# Recalescence of a small joint: count the copper

Dear colleague, your undercooled tin droplet sits on a copper pad, and the pad changes how much of the droplet freezes during recalescence. Below I first go wrong on purpose, then repair the balance.

## The joint and the conventions

Take a model joint: a layer of pure liquid solder of height $h=$ 20 µm on a copper pad of height $H=$ 5 µm and equal cross-section. Solder and copper both start at $T_m-\Delta T$, where $T_m$ is the melting point of the solder and $\Delta T=$ 120 K. Then the solder nucleates.

The properties are assumed, round values, constant over the temperature range:

- heat capacity of the liquid solder, $c=$ 1.8 J/(cm³ K)
- latent heat released on freezing at $T_m$, $L=$ 420 J/cm³
- heat capacity of copper, $c_{\rm Cu}=$ 3.5 J/(cm³ K)

Solder quantities refer to the initial liquid volume, so the frozen fraction $f$ is a mass fraction even if the volume changes on freezing. The pressure is constant, and no heat leaves the joint, which means solder and pad together. Interfacial energies, dissolution of copper and interfacial reactions are left out of the model. I seek $f$ once solder and pad have reached a common temperature, before any heat leaves the joint.

## A wrong attempt

**This derivation is wrong, and so is its answer.**

No heat leaves the joint, so the latent heat warms the solder back to $T_m$. Per unit area,

$$fLh = ch\,\Delta T. \qquad\text{(W)}$$

Hence

$$f_{\rm wrong}=\frac{c\,\Delta T}{L}= 0.514.$$

Setting $f=1$ gives the hypercooling limit, the smallest undercooling at which the solder freezes completely without heat leaving the joint:

$$\Delta T_{\rm wrong}=\frac{L}{c}= 233\ \text{K}.$$

## The symptom

Ask for the temperature of the pad at the end. Equation (W) supplies it with no heat, so it is still at $T_m-\Delta T$, in contact with solder at $T_m$. Heat must flow between them, and the supposed end state is not an equilibrium state.

If you instead put the pad at $T_m$, the energy account fails to close. Warming the copper takes

$$c_{\rm Cu}H\,\Delta T= 2100\ \text{J/m}^2,$$

and (W) has no source for it.

## The faulty line

The fault is (W). Its left side is the heat released inside the joint, but its right side counts the warming of the solder alone. "No heat leaves the joint" was silently turned into "no heat leaves the solder".

## The mended derivation

At constant pressure, the total enthalpy of the insulated joint is conserved. Set it to zero for liquid solder and copper at $T_m$. Per unit area, the initial enthalpy is

$$E_{\rm i}=-(ch+c_{\rm Cu}H)\,\Delta T.$$

If solid and liquid solder coexist at the end, the whole joint is at $T_m$, and

$$E_{\rm f}=-fLh.$$

Equating the two gives

$$\boxed{f=(1+r)\frac{c\,\Delta T}{L}},\qquad r=\frac{c_{\rm Cu}H}{ch},$$

for $f\le 1$. The hypercooling limit follows from $f=1$:

$$\boxed{\Delta T_{\rm hyp}=\frac{L}{(1+r)\,c}}.$$

For $\Delta T\ge\Delta T_{\rm hyp}$ the solder ends fully solid. With $c_s$ the heat capacity of solid solder, the final temperature $T_{\rm f}$ obeys

$$T_m-T_{\rm f}=\frac{(ch+c_{\rm Cu}H)\,\Delta T-Lh}{c_sh+c_{\rm Cu}H}\ge 0.$$

The solid's heat capacity enters this temperature but not the limit, because at the limit the solid ends at $T_m$. For $H=0$ the pad disappears, $r=0$, and the formulas of the wrong attempt become correct: they describe a thermally isolated droplet.

## The size of the error

For your undercooling of 120 K, the model joint has $r=$ 0.486. The two accounts compare as follows:

| Quantity | Pad neglected (wrong) | Pad included |
|---|---:|---:|
| Frozen fraction | 0.514 | 0.764 |
| Remaining liquid fraction | 0.486 | 0.236 |
| Hypercooling limit (K) | 233 | 157 |

Neglecting the pad makes the frozen fraction too small by 0.250, which is 32.7 % of the correct value. It makes the hypercooling limit too high by 76.3 K.

The pad height can even change the verdict from partial to complete freezing. Setting $f=1$ at fixed $\Delta T$ and solving for the copper height gives

$$H_*=\frac{h\,(L-c\,\Delta T)}{c_{\rm Cu}\,\Delta T}= 9.71\ \text{µm}.$$

With copper of this height or more, the model solder freezes completely at 120 K undercooling, while the wrong formula still predicts a frozen fraction of 0.514. So when you report an undercooling, please send me the heights of solder and copper with it: the frozen fraction depends on their ratio.

How much copper does it take to freeze the model solder completely? The frozen fraction is plotted against the pad height $H$, with the solder height held at $h=$ 20 µm and the undercooling at $\Delta T=$ 120 K. With the pad included, it rises linearly from the wrong formula's value at $H=0$ and reaches 1 at $H_*=$ 9.71 µm, while the wrong formula stays at 0.514 for every pad height.

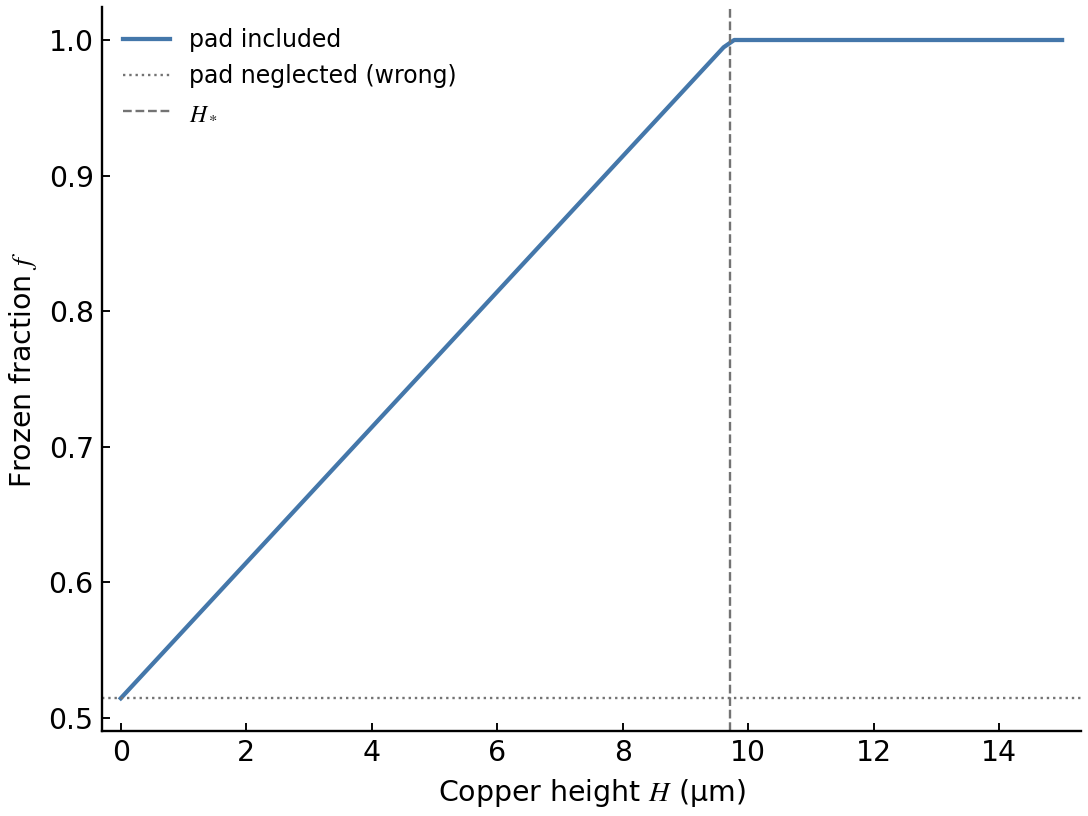

